\section*{How rotation responds to vibration in a breathing CH$_4$ molecule}

The rotational energy of a vibrating molecule is governed by a $3\times3$ tensor $\mu$, the inverse of an effective inertia tensor $I'$. We factorise $I'$, expand $\mu$ in the vibrational coordinates, and apply the result to the breathing mode of a model of the process gas CH$_4$. The question is this: if one thing is changed (the geometry, the vibrational state, a mass, the bond or the speed of rotation), in which direction and by how much do $\mu$, the rotational energy and the Raman lines move?

\subsection*{Conventions and the tensor $\mu$}

Take $N$ point nuclei of masses $m_i$ on one Born--Oppenheimer potential surface with a nonlinear equilibrium geometry. The positions $\mathbf r_i$ are measured from the centre of mass, in a frame that turns with the molecule. Collect the mass-weighted positions $\mathbf x_i=\sqrt{m_i}\,\mathbf r_i$ into one vector $x$ with $3N$ components. Its equilibrium value is $x^0$, and the displacement is $d=x-x^0$. The frame is fixed by the Eckart conditions
\begin{equation}
\sum_i\sqrt{m_i}\,\mathbf d_i=0,\qquad \sum_i\mathbf x_i^0\times\mathbf d_i=0 .
\label{eq:eckart}
\end{equation}
Greek indices label the three axes, with unit vectors $\mathbf e_\alpha$. Let $G_\alpha$ be the operation that replaces each $\mathbf x_i$ by $\mathbf e_\alpha\times\mathbf x_i$. The ordinary inertia tensor is then a table of scalar products,
\begin{equation}
I_{\alpha\beta}=(G_\alpha x)\cdot(G_\beta x).
\label{eq:inertia}
\end{equation}
Its equilibrium value $I^0$ has an inverse because the molecule is nonlinear.

The $3N$-dimensional space splits into three mutually orthogonal parts: three translations, the three rotations $G_\alpha x^0$, and $3N-6$ vibrations. Equation~\eqref{eq:eckart} says that $d$ lies in the last part. We write $d=\sum_k l_kQ_k$, with constant orthonormal vectors $l_k$ and normal coordinates $Q_k$. The part of $I$ that is linear in the displacement is
\begin{equation}
a=\sum_k a_kQ_k,\qquad a_k=\left(\frac{\partial I}{\partial Q_k}\right)_{0}.
\end{equation}

When the frame turns with angular velocity $\boldsymbol\Omega$, the mass-weighted velocity is $\sum_\alpha\Omega_\alpha G_\alpha x+\sum_k l_k\dot Q_k$. The two parts overlap through the Coriolis coefficients $C_{\alpha k}=l_k\cdot G_\alpha x$. Squaring the velocity and completing the square in $\dot Q_k$ gives the kinetic energy $T$:
\begin{equation}
2T=\boldsymbol\Omega\cdot I'\boldsymbol\Omega+\sum_k\Big(\dot Q_k+\sum_\alpha\Omega_\alpha C_{\alpha k}\Big)^2,
\qquad
I'_{\alpha\beta}=I_{\alpha\beta}-\sum_kC_{\alpha k}C_{\beta k}.
\label{eq:iprime}
\end{equation}
The bracket is the momentum $P_k$ conjugate to $Q_k$. The total angular momentum is $\mathbf J=I'\boldsymbol\Omega+\mathbf p$, where $p_\alpha=\sum_kC_{\alpha k}P_k$ is the vibrational angular momentum. With $\mu=(I')^{-1}$ and the potential energy $V$, the quantum form of the energy under these premises is Watson's Hamiltonian,
\begin{equation}
H=\frac12(\mathbf J-\mathbf p)\cdot\mu\,(\mathbf J-\mathbf p)+\frac12\sum_kP_k^2+V-\frac{\hbar^2}{8}\operatorname{tr}\mu .
\label{eq:watson}
\end{equation}

\subsection*{Factorisation and expansion}

The vector $G_\alpha x$ has no translational part, since the centre of mass is at the origin. The scalar product in Eq.~\eqref{eq:inertia} is therefore the sum of a rotational and a vibrational contribution, and Eq.~\eqref{eq:iprime} subtracts the vibrational one. What remains is the product of the projections on the three vectors $G_\alpha x^0$. The scalar products of those vectors with one another form $I^0$, so the projection gives
\begin{equation}
I'=S^{\mathsf T}(I^0)^{-1}S,\qquad S_{\alpha\beta}=(G_\alpha x^0)\cdot(G_\beta x).
\end{equation}
Inserting $x=x^0+d$ and expanding the product of two cross products yields
\begin{equation}
S_{\alpha\beta}-I^0_{\alpha\beta}=\sum_i\left(\delta_{\alpha\beta}\,\mathbf x_i^0\cdot\mathbf d_i-x^0_{i\beta}\,d_{i\alpha}\right).
\label{eq:half}
\end{equation}
The antisymmetric part of this matrix consists of the components of $\sum_i\mathbf x_i^0\times\mathbf d_i$, which vanish by Eq.~\eqref{eq:eckart}. By Eq.~\eqref{eq:inertia}, $a$ is this matrix plus its transpose, so the matrix equals $a/2$. Renaming $S$ as $I''$, we have, with no term dropped,
\begin{equation}
I'=I''(I^0)^{-1}I'',\qquad I''=I^0+\tfrac12a .
\label{eq:factor}
\end{equation}

Put $X=\tfrac12(I^0)^{-1}a$, so that $I''=I^0(1+X)$. Inverting Eq.~\eqref{eq:factor} gives $\mu=(1+X)^{-2}(I^0)^{-1}$. If every eigenvalue of $X$ has modulus below 1, the binomial series converges, and with $\mu^0=(I^0)^{-1}$,
\begin{equation}
\begin{aligned}
\mu&=\sum_{n=0}^\infty(n+1)\left(-\tfrac12\right)^n(\mu^0a)^n\mu^0\\
&=\mu^0-\mu^0a\mu^0+\tfrac34\,\mu^0a\mu^0a\mu^0-\tfrac12\,\mu^0a\mu^0a\mu^0a\mu^0+\cdots .
\end{aligned}
\label{eq:series}
\end{equation}
Three rules for predicting signs follow.
\begin{enumerate}
\item The linear term opposes $a$: where the moments of inertia grow in first order, it lowers $\mu$.
\item The quadratic term equals $\tfrac34(a\mu^0)^{\mathsf T}\mu^0(a\mu^0)$, which has no negative eigenvalue. It cannot lower $\mu$, whatever the sign of the displacement.
\item A displacement with $a=0$ leaves $\mu$ unchanged in every order.
\end{enumerate}

\subsection*{The breathing mode}

The model is a regular tetrahedron with a carbon nucleus of mass $m_{\mathrm C}=12$~amu at the centre and four hydrogen nuclei of mass $m=1.008$~amu at the corners. The assumed equilibrium bond length is $r_e=1.1$~\AA. All numbers below are results for this model and its assumed parameters.

The unit vectors $\mathbf n_i$ along the bonds obey $\sum_i\mathbf n_i=0$ and $\sum_i\mathbf n_i\mathbf n_i^{\mathsf T}=\tfrac43\mathbf 1$. Hence $I^0=I_e\mathbf 1$, with $I_e=\tfrac83mr_e^2=3.25$~amu\,\AA$^2$.

In the breathing mode all four bonds have the same length $r$ and the carbon stays at rest. This is the one displacement that keeps the full tetrahedral symmetry, so it is a normal mode of a potential with that symmetry. With the fractional stretch $s=(r-r_e)/r_e$, its coordinate and inertia derivative are
\begin{equation}
Q_1=2\sqrt m\,r_e\,s,\qquad a_1=\tfrac83\sqrt m\,r_e\,\mathbf 1 .
\end{equation}
It follows that $a=2sI^0$ and $X=s\mathbf 1$. Equation~\eqref{eq:series} becomes, for $|s|<1$,
\begin{equation}
\mu=\frac{\mu^0}{(1+s)^2}=\mu^0\left(1-2s+3s^2-4s^3+\cdots\right).
\label{eq:breath}
\end{equation}

\subsection*{Change 1: stretch or compress all bonds}

Hold the molecule at $s=+0.05$ or at $s=-0.05$.

\paragraph{Reasoning.} By rule 1, stretching lowers $\mu$ and compression raises it, each by twice the fractional change of length in first order. By rule 2, the quadratic term adds in both cases. The gain on compression should therefore exceed the loss on stretching.

\paragraph{Calculation.} The partial sums of Eq.~\eqref{eq:breath} give these values of $\mu/\mu^0$:
\begin{center}
\begin{tabular}{lcccc}
\hline
 & through $s$ & through $s^2$ & through $s^3$ & closed form\\
\hline
stretched & $0.90000$ & $0.90750$ & $0.90700$ & $0.90703$\\
compressed & $1.10000$ & $1.10750$ & $1.10800$ & $1.10803$\\
\hline
\end{tabular}
\end{center}
The loss is $9.30$\,\% and the gain is $10.8$\,\%. A molecule that spends equal times in the two geometries thus has a mean $\mu$ that is $0.753$\,\% above $\mu^0$, although its mean bond length is $r_e$.

\subsection*{Change 2: move the carbon instead}

Keep the hydrogen cage rigid and shift the carbon relative to it by $u=0.1$~\AA{} along $z$, with the centre of mass fixed.

\paragraph{Reasoning.} The four hydrogen displacements are equal, their equilibrium positions sum to zero, and the carbon has $\mathbf x^0_i=0$. The shift therefore satisfies Eq.~\eqref{eq:eckart} and is a combination of vibrations. For the same reasons the sum in Eq.~\eqref{eq:half} vanishes, so $a=0$. By rule 3, $\mu$ does not respond.

\paragraph{Calculation.} The parallel-axis theorem gives
\begin{equation}
I_{xx}=I_{yy}=I_e+\frac{4m\,m_{\mathrm C}}{4m+m_{\mathrm C}}\,u^2,\qquad I_{zz}=I_e .
\end{equation}
Two of the ordinary moments grow by $0.928$\,\%. Equation~\eqref{eq:factor} nevertheless gives $I'=I^0$, so the Coriolis sum in Eq.~\eqref{eq:iprime} removes the whole increase. In Eq.~\eqref{eq:watson} this displacement couples to rotation through $\mathbf p$. For breathing, in contrast, $x$ is proportional to $x^0$, every $C_{\alpha k}$ vanishes, and $I'=I$.

\subsection*{Energy levels of the one-mode model}

To obtain levels, we define a one-mode model: in Eq.~\eqref{eq:watson} we keep $Q_1$ and $P_1$ and set the other vibrational coordinates and momenta to zero, so that $\mathbf p=0$. Each bond is given a Morse potential, and the four together contribute
\begin{equation}
V=\frac{2f}{\lambda^2}\left(1-e^{-\lambda(r-r_e)}\right)^2=2fr_e^2\left(s^2-bs^3+\cdots\right),\qquad b=\lambda r_e .
\label{eq:morse}
\end{equation}
The assumed force constant is $f=500$~N/m and the assumed anharmonicity parameter is $\lambda=2$~\AA$^{-1}$, which makes $b=2.2$. These values define the reference case.

Energies are quoted as wavenumbers, that is, divided by $hc$. The harmonic wavenumber, the equilibrium rotational constant and their ratio are
\begin{equation}
\nu=\frac{1}{2\pi c}\sqrt{\frac fm},\qquad B_e=\frac{\hbar^2}{2hcI_e},\qquad \epsilon=\frac{B_e}{\nu}.
\label{eq:scales}
\end{equation}
The reference case has $\nu=2902$~cm$^{-1}$ and $B_e=5.18$~cm$^{-1}$. The natural amplitude of $s$ is $\sigma$, where
\begin{equation}
\sigma^2=\frac{\hbar}{4r_e^2\sqrt{mf}}=\frac43\,\epsilon ,
\label{eq:sigma}
\end{equation}
and here $\sigma=0.0488$.

Because $\mu$ is a multiple of the unit tensor, the rotational operator is $\mathbf J^2$, with eigenvalues $\hbar^2J(J+1)$. The last term of Eq.~\eqref{eq:watson} has the same dependence on $s$, and the two combine into $\Lambda=J(J+1)-\tfrac34$. With $y=s/\sigma$,
\begin{equation}
\frac{H}{hc\nu}=-\frac12\frac{d^2}{dy^2}+\frac{\left(1-e^{-b\sigma y}\right)^2}{2b^2\sigma^2}+\frac{\epsilon\Lambda}{(1+\sigma y)^2}.
\label{eq:model}
\end{equation}
Let $E_v(J)$ be the wavenumber of the level with $v$ vibrational quanta in the well near $y=0$.

A tetrahedral charge distribution has no dipole moment and an isotropic polarisability. In the polarisability theory of nonresonant Raman scattering, the breathing transition is then driven by a scalar function of $s$, which leaves $J$ unchanged. The lines $v=0\to1$ form a Q branch, and we follow the offset of one line from the $J=0$ line:
\begin{equation}
\Delta=\left[E_1(J)-E_0(J)\right]-\left[E_1(0)-E_0(0)\right],\qquad J=10.
\label{eq:offset}
\end{equation}

Each prediction for $\Delta$ is compared with a value $\Delta_{\mathrm{num}}$ obtained by diagonalising Eq.~\eqref{eq:model} without expanding the potential or $\mu$. The basis consists of sinc functions on $31$ grid points with spacing $0.45$, from $y=-5.85$ to $y=7.65$. On this grid $|s|<1$ in all the cases treated.

\subsection*{Change 3: add one vibrational quantum}

\paragraph{Reasoning.} A further quantum widens the distribution of $s$, which raises the mean of $\mu$ by rule 2. It also shifts the distribution towards the soft, long-bond side of the Morse well, which lowers the mean by rule 1. The two effects compete, and the second should win if $b$ is large enough.

\paragraph{Calculation.} To first order in the last term of Eq.~\eqref{eq:model}, the rotational energy is $B_v\Lambda$, with
\begin{equation}
B_v=B_e\left\langle(1+s)^{-2}\right\rangle_v=B_e\left(1-2\langle s\rangle_v+3\langle s^2\rangle_v+\cdots\right).
\end{equation}
The averages are taken in the well without that term. We keep order $\sigma^2$; the mean of $s^3$ starts at order $\sigma^4$, because it vanishes in a harmonic well. The harmonic oscillator gives $\langle s^2\rangle_v=\sigma^2(v+\tfrac12)$. The mean force vanishes in a stationary state, so Eq.~\eqref{eq:morse} gives $\langle 2s-3bs^2\rangle_v=0$, or $\langle s\rangle_v=\tfrac32b\,\sigma^2(v+\tfrac12)$. Therefore
\begin{equation}
B_v=B_e-\alpha_1\left(v+\tfrac12\right),\qquad
\alpha_1=3(b-1)\sigma^2B_e=4(b-1)\frac{B_e^2}{\nu},
\label{eq:alpha}
\end{equation}
where $\alpha_1$ is the vibration--rotation constant of the breathing mode. Equation~\eqref{eq:offset} becomes
\begin{equation}
\Delta=-\alpha_1J(J+1).
\label{eq:delta}
\end{equation}

Per quantum, the linear term of $\mu$ changes $B_v$ by $-1.57$\,\% of $B_e$ and the quadratic term by $+0.715$\,\%. The net change is $-0.857$\,\%, and $\alpha_1=0.0444$~cm$^{-1}$. The Q branch runs towards lower wavenumber as $J$ rises, with $\Delta=-4.89$~cm$^{-1}$ against $\Delta_{\mathrm{num}}=-4.90$~cm$^{-1}$.

For the next four changes it helps to insert Eq.~\eqref{eq:scales} into Eq.~\eqref{eq:alpha}, which displays each parameter:
\begin{equation}
\alpha_1=\frac{9\hbar^2}{128\pi c}\,\frac{\lambda r_e-1}{m^{3/2}f^{1/2}r_e^4}.
\label{eq:scaling}
\end{equation}

\subsection*{Change 4: remove the anharmonicity}

Let $\lambda\to0$ at fixed $f$, so that the well is a parabola.

\paragraph{Reasoning.} The mean bond length no longer grows with $v$, and the linear term of $\mu$ averages to zero. The positive quadratic term remains. Excitation now raises the rotational constant, and the Q branch should reverse its direction.

\paragraph{Calculation.} Setting $b=0$ multiplies $\alpha_1$ by $-1/(b_{\mathrm{ref}}-1)=-0.833$, where $b_{\mathrm{ref}}$ is the reference value. The offset becomes $\Delta=+4.07$~cm$^{-1}$, against $\Delta_{\mathrm{num}}=+4.10$~cm$^{-1}$.

Between the two cases, Eq.~\eqref{eq:alpha} passes through zero at $b=1$, that is, at $\lambda=0.909$~\AA$^{-1}$. There the two terms of $\mu$ cancel to order $\sigma^2$ and the branch collapses. The diagonalisation leaves $\Delta_{\mathrm{num}}=-0.009$~cm$^{-1}$, less than $1$\,\% of the reference offset in magnitude.

The offset changes sign where the negative contribution of the linear term of $\mu$, which is proportional to $\lambda$, overtakes the constant $+4.07$~cm$^{-1}$ of the quadratic term. The figure shows the two contributions and their sum, Eq.~\eqref{eq:delta}, against $\lambda$ for $J=10$, with $m$, $f$ and $r_e$ at their reference values. The points are the results of the diagonalisation for the harmonic well, for $b=1$ and for the reference case, $\lambda=2$~\AA$^{-1}$.

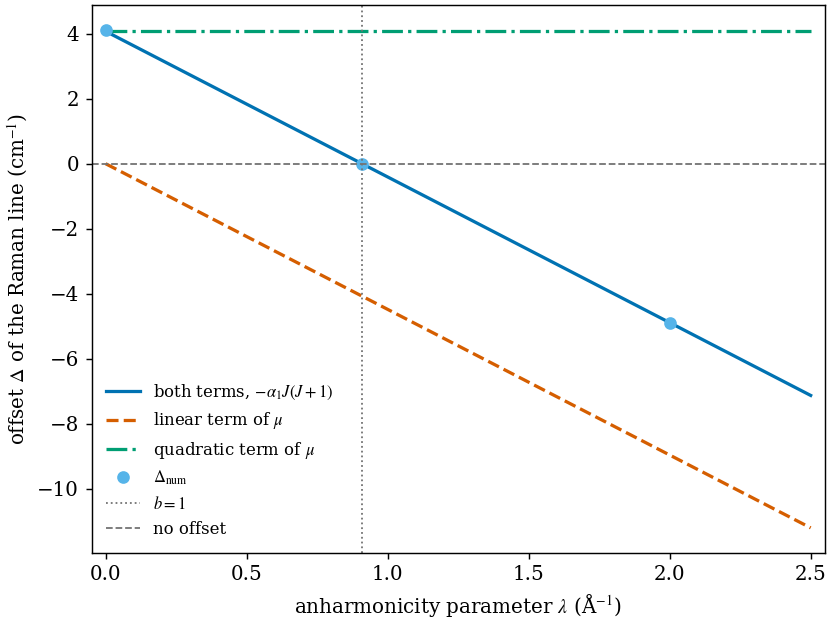

\subsection*{Change 5: substitute isotopes}

Replace all four hydrogens by deuterium, of mass $2.014$~amu. The Born--Oppenheimer surface does not depend on the nuclear masses, so $r_e$, $f$ and $\lambda$ stay fixed.

\paragraph{Reasoning.} The heavier cage has a larger moment of inertia, so $B_e$ falls as $1/m$. It also vibrates with a smaller amplitude, with $\sigma^2$ falling as $m^{-1/2}$. Both competing terms shrink by the same factor. The offset should keep its sign and fall in magnitude as $m^{-3/2}$.

\paragraph{Calculation.} For the CD$_4$ model, $B_e$ is multiplied by $0.500$ and $\sigma^2$ by $0.707$. Equation~\eqref{eq:scaling} multiplies $\Delta$ by their product, $0.354$, and the diagonalisation gives a factor of $0.354$.

Replacing $^{12}$C by $^{13}$C has no effect in the one-mode model. The central nucleus lies on every rotation axis and rests during breathing, so its mass enters neither $I^0$ nor $a_1$ nor Eq.~\eqref{eq:model}.

\subsection*{Change 6: stiffen the bonds}

Raise the force constant to an assumed $f=600$~N/m, at fixed $r_e$ and $\lambda$.

\paragraph{Reasoning.} The tensors $I^0$ and $a_1$ are built from masses and geometry, so the function $\mu(s)$ stays as it was. The stiffer well confines the molecule to a narrower range of that function. The harmonic wavenumber should rise as $f^{1/2}$, while the branch should contract as $f^{-1/2}$.

\paragraph{Calculation.} The force constant rises by $20$\,\%, $\nu$ rises by $9.54$\,\%, and $B_e$ is unchanged. Equation~\eqref{eq:scaling} multiplies $\Delta$ by $0.913$, and the diagonalisation gives $0.913$.

\subsection*{Change 7: lengthen the bonds}

Raise the equilibrium length to an assumed $r_e=1.5$~\AA, at fixed $f$ and $\lambda$. Since the central mass drops out, this case also describes a model silicon hydride SiH$_4$ with these parameters.

\paragraph{Reasoning.} Both $B_e$ and $\sigma^2$ fall as $r_e^{-2}$, the latter because the same vibrational amplitude is a smaller fraction of a longer bond. Against this, $b-1$ grows. Equation~\eqref{eq:scaling} weighs the two tendencies:
\begin{equation}
\frac{\partial\ln\alpha_1}{\partial\ln r_e}=\frac{b}{b-1}-4=\frac{4-3b}{b-1}.
\end{equation}
This is negative for $b>\tfrac43$, which holds along the whole change, so the branch should contract.

\paragraph{Calculation.} The factor from $r_e^{-4}$ is $0.289$ and that from $b-1$ is $1.67$. Together they multiply $\Delta$ by $0.482$, and the diagonalisation gives $0.482$.

The table collects Changes 3 to 7, with all entries in cm$^{-1}$. In every row Eq.~\eqref{eq:delta} has the sign of the numerical offset and agrees with it within $2$\,\%.
\begin{center}
\begin{tabular}{lccccc}
\hline
case & $\nu$ & $B_e$ & $\alpha_1$ & $\Delta$ & $\Delta_{\mathrm{num}}$\\
\hline
reference & $2902$ & $5.18$ & $0.0444$ & $-4.89$ & $-4.90$\\
harmonic well & $2902$ & $5.18$ & $-0.0370$ & $4.07$ & $4.10$\\
deuterium & $2053$ & $2.59$ & $0.0157$ & $-1.73$ & $-1.73$\\
stiffer bonds & $3178$ & $5.18$ & $0.0406$ & $-4.46$ & $-4.48$\\
longer bonds & $2902$ & $2.79$ & $0.0214$ & $-2.36$ & $-2.36$\\
\hline
\end{tabular}
\end{center}

\subsection*{Change 8: rotate faster}

Return to the reference parameters and raise $J$ from $10$ to $20$.

\paragraph{Reasoning.} By rule 1, a molecule with fixed angular momentum can lower its rotational energy by stretching. The linear term of $\mu$ thus acts as an outward force proportional to $\Lambda$. Against a linear restoring force, the stretch should grow as $\Lambda$ and the energy saved as $\Lambda^2$.

\paragraph{Calculation.} Keep the harmonic part of the well and the linear term of $\mu$. The potential in Eq.~\eqref{eq:model} is then $\tfrac12y^2+\epsilon\Lambda(1-2\sigma y)$, a parabola with its minimum at $y=2\epsilon\Lambda\sigma$. With Eq.~\eqref{eq:sigma}, the stretch $s_J$ and the shift $\delta E$ of the minimum from the rigid value $B_e\Lambda$ are
\begin{equation}
s_J=\frac83\,\epsilon^2\Lambda,\qquad \delta E=-D\Lambda^2,\qquad D=\frac83\,\frac{B_e^3}{\nu^2}.
\label{eq:centrifugal}
\end{equation}
The stretch grows from $0.0930$\,\% to $0.357$\,\%. The energy saved grows from $0.526$ to $7.75$~cm$^{-1}$, a factor of $14.7$. Minimising the unexpanded potential of Eq.~\eqref{eq:model} gives savings of $0.526$ and $7.73$~cm$^{-1}$.

The displaced parabola has the curvature of the original one, so at this order all vibrational levels of a given $J$ move by the same $\delta E$. The centrifugal shift of Eq.~\eqref{eq:centrifugal} therefore cancels in Eq.~\eqref{eq:offset}, and the offset of the Raman line follows Eq.~\eqref{eq:delta}: it grows in magnitude by a factor of $3.82$, to $-18.7$~cm$^{-1}$.